## Evaporation rate of a hot solid: the Hertz–Knudsen–Langmuir equation

A monatomic solid at temperature $T$ faces its own vapour, also at temperature $T$ and at pressure $p$. Let $m$ be the atomic mass, $k$ the Boltzmann constant, $h$ the Planck constant and $p_{\rm eq}(T)$ the pressure at which solid and vapour are in equilibrium. The net number flux $J$, counted positive when atoms leave the solid, is

$$J=\frac{\alpha\,[\,p_{\rm eq}(T)-p\,]}{\sqrt{2\pi mkT}} .$$

The condensation coefficient $\alpha$ is the fraction of vapour atoms striking the surface that join the solid. The remaining fraction $1-\alpha$ returns to the vapour. The coefficient may depend on $T$, but is taken as independent of $p$.

Two derivations follow. The first starts from the vapour and the second from the solid.

### First derivation: wall flux and equilibrium

Let the vapour be an ideal gas of number density $n=p/kT$ with a Maxwell velocity distribution. Let $v$ be the velocity component directed towards the surface. The two tangential components integrate to one, which leaves the distribution

$$f(v)=\sqrt{\frac{m}{2\pi kT}}\;e^{-mv^2/2kT}.$$

In a time $dt$, atoms with $v>0$ reach the surface from a layer of thickness $v\,dt$. The number striking unit area per unit time is therefore

$$Z=n\int_0^\infty v f(v)\,dv
=n\sqrt{\frac{m}{2\pi kT}}\;\frac{kT}{m}
=n\sqrt{\frac{kT}{2\pi m}} .$$

Substituting $n=p/kT$ gives

$$Z=\frac{p}{\sqrt{2\pi mkT}} .$$

Of this flux, the part $\alpha Z$ condenses. Reflected atoms contribute equally to the incoming and outgoing streams and cancel from the net flux.

Let $J_{\rm e}$ be the flux of atoms that originate in the solid. Assume that it depends on the temperature and state of the solid, but not on the vapour pressure. At $p=p_{\rm eq}$ the net flux vanishes, so

$$J_{\rm e}=\frac{\alpha p_{\rm eq}}{\sqrt{2\pi mkT}} .$$

Since $J_{\rm e}$ is independent of $p$, this value also holds away from equilibrium. The difference $J=J_{\rm e}-\alpha Z$ is the stated result.

### Second derivation: escape from a vibrating crystal

**The solid.** Take an Einstein crystal in which each atom is a classical three-dimensional oscillator of frequency $\nu$. The energy at the bottom of its well is $-\varepsilon$, relative to an atom at rest outside the solid. For one direction of vibration the phase-space integral is

$$\frac1h\int_{-\infty}^{\infty}\!\!dP\,e^{-P^2/2mkT}
\int_{-\infty}^{\infty}\!\!dx\,e^{-m(2\pi\nu)^2x^2/2kT}
=\frac{kT}{h\nu}.$$

Each atom thus contributes the factor

$$q=\left(\frac{kT}{h\nu}\right)^3e^{\varepsilon/kT}$$

to the partition function $Q_N=q^N$. With the volume of the solid neglected beside that of the vapour, the chemical potential of the solid is the change of free energy on adding an atom:

$$\mu_{\rm s}=-kT\ln\frac{Q_N}{Q_{N-1}}=-kT\ln q,
\qquad e^{\mu_{\rm s}/kT}=\frac1q .$$

**The dividing plane.** Place a plane parallel to the surface, just beyond the range of the forces from the solid. In equilibrium with the crystal, the grand canonical distribution gives the mean number of atoms in a phase-space cell at this plane as

$$\frac1q\,e^{-(P_x^2+P_y^2+P_z^2)/2mkT}\,
\frac{d^3r\,d^3P}{h^3}.$$

Let $P_z$ point outwards. Atoms cross the plane with speed $P_z/m$. Integration over the tangential momenta gives $2\pi mkT/h^2$, and the outward crossing flux is

$$j=\frac1q\,\frac{2\pi mkT}{h^2}
\int_0^\infty\frac{P_z}{m}e^{-P_z^2/2mkT}\frac{dP_z}{h}
=\frac1q\,\frac{2\pi mkT}{h^2}\,\frac{kT}{h}.$$

With the thermal wavelength $\lambda=h/\sqrt{2\pi mkT}$, this is $j=kT/(h\lambda^2q)$.

**The transmitted fraction.** Some outward crossings belong to atoms that came from the vapour and were reflected. Let $\kappa$ be the fraction that originated in the crystal. Time reversal turns each such escape into an inward crossing that ends in condensation. The equilibrium distribution is unchanged by this reversal, and its total inward and outward fluxes are equal. Hence $\kappa$ is also the fraction of inward crossings that condense, so $\kappa=\alpha$. Provided that the crystal keeps its equilibrium distribution during evaporation, it emits $\alpha j$.

**The pressure.** For $N_{\rm v}$ ideal-gas atoms in volume $V$, in the Stirling approximation, the free energy is

$$F_{\rm v}=kT\left[N_{\rm v}\ln\frac{N_{\rm v}\lambda^3}{V}-N_{\rm v}\right].$$

Its derivative with respect to $N_{\rm v}$ is $\mu_{\rm v}=kT\ln(N_{\rm v}\lambda^3/V)$. With the gas law $p=N_{\rm v}kT/V$,

$$e^{\mu_{\rm v}/kT}=\frac{p\lambda^3}{kT}.$$

Equilibrium requires $\mu_{\rm v}=\mu_{\rm s}$, which gives

$$p_{\rm eq}=\frac{kT}{\lambda^3q}
=\frac{(2\pi m)^{3/2}\nu^3}{\sqrt{kT}}\,e^{-\varepsilon/kT}.$$

The inward crossing flux from vapour at pressure $p$ follows from the same momentum integral, with $1/q$ replaced by $e^{\mu_{\rm v}/kT}$. Its condensing fraction is $\alpha$. The net flux is therefore

$$J=\alpha\frac{kT}{h\lambda^2}
\left(e^{\mu_{\rm s}/kT}-e^{\mu_{\rm v}/kT}\right)
=\alpha\frac{\lambda}{h}(p_{\rm eq}-p)
=\frac{\alpha(p_{\rm eq}-p)}{\sqrt{2\pi mkT}} .$$

The crystal factor $q$ enters the final flux through $p_{\rm eq}$ alone.

### Free mass rate and activation energy

For free evaporation set $p=0$. The mass lost per unit area and time is

$$G=mJ=\alpha p_{\rm eq}\sqrt{\frac{m}{2\pi kT}} .$$

Let $M=m/m_{\rm u}$ be the relative atomic mass, where $m_{\rm u}$ is the atomic mass constant. Then

$$G=C\,\alpha\,\frac{p_{\rm eq}}{\rm Torr}\sqrt{\frac{M}{T/{\rm K}}},
\qquad C={\rm Torr}\sqrt{\frac{m_{\rm u}}{2\pi k\,{\rm K}}},$$

and $C$ = 0.0583 g cm⁻² s⁻¹.

Define the apparent activation energy by $E_{\rm a}=kT^2\,d\ln G/dT$. Let $\Delta H$ be the enthalpy of evaporation per atom. For an ideal vapour, with the volume of the solid neglected, the Clausius–Clapeyron equation reads $d\ln p_{\rm eq}/dT=\Delta H/kT^2$. If $\alpha$ is independent of temperature, the factor $T^{-1/2}$ in $G$ gives

$$E_{\rm a}=kT^2\left(\frac{\Delta H}{kT^2}-\frac1{2T}\right)
=\Delta H-\frac{kT}{2}.$$

For the Einstein crystal, differentiation of $p_{\rm eq}$ gives $\Delta H=\varepsilon-kT/2$, and hence $E_{\rm a}=\varepsilon-kT$.

### Mass loss of a model filament

Consider a straight filament at 2800 K in a deposition chamber. Its atoms have the mass of tungsten, 183.84 amu. The filament is modelled as an Einstein crystal with assumed values $\varepsilon$ = 8.8 eV, $\nu$ = 5 × 10¹² s⁻¹ and $\alpha$ = 1, the last independent of temperature. The results belong to this model.

The equilibrium pressure is 2.45 × 10⁻⁴ Pa, or 1.83 × 10⁻⁶ Torr. Let the emitted atoms travel without collisions and stay on the chamber walls, so that $p=0$ at the filament. The mass rate is then 2.74 × 10⁻⁸ g cm⁻² s⁻¹.

Let the filament have a diameter of 0.2 mm and a length of 10 cm. With the lateral area $A$ held at its initial value and the ends omitted, the loss in a time $t$ of 3600 s is

$$\Delta m=GAt,$$

which equals 6.20 × 10⁻⁵ g.

The model has $\Delta H$ = 8.679 eV and $E_{\rm a}$ = 8.559 eV. Their difference, $kT/2$, is 0.1206 eV. A temperature rise of 28 K multiplies the mass rate by 1.42.

The free mass rate climbs by several orders of magnitude over the
plotted temperature range, and on the logarithmic scale its rise becomes less steep as the filament gets hotter. The curve shows $G$ against $T$ for the model filament at $p=0$, with $\varepsilon$ = 8.8 eV, $\nu$ = 5 × 10¹² s⁻¹, $\alpha$ = 1 and the atomic mass of tungsten held fixed; the vertical line marks 2800 K.

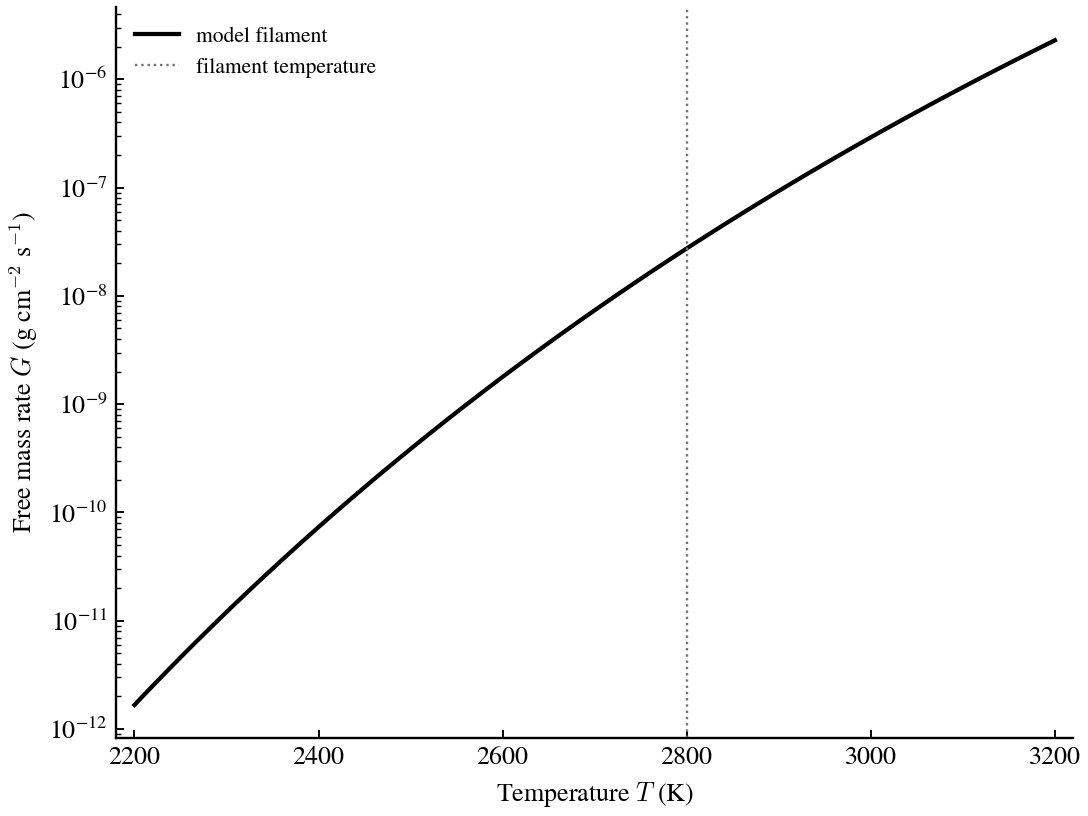

### What each route assumes

**The first route** assumes an ideal vapour with a Maxwell distribution at the temperature of the solid. It also assumes that emission and the condensation coefficient do not depend on the vapour pressure. It requires no model of the solid, so $p_{\rm eq}$ remains an input.

**The second route** assumes a classical harmonic crystal that keeps its equilibrium distribution while atoms leave. It also assumes an ideal vapour at the same temperature, a solid volume neglected beside that of the vapour, dynamics symmetric under time reversal, and a condensing fraction independent of pressure. In return, it yields $p_{\rm eq}$ from $\varepsilon$ and $\nu$.

The activation-energy formula adds to either route the premise of a temperature-independent $\alpha$. To the first route it also adds the premise of a solid volume neglected beside that of the vapour.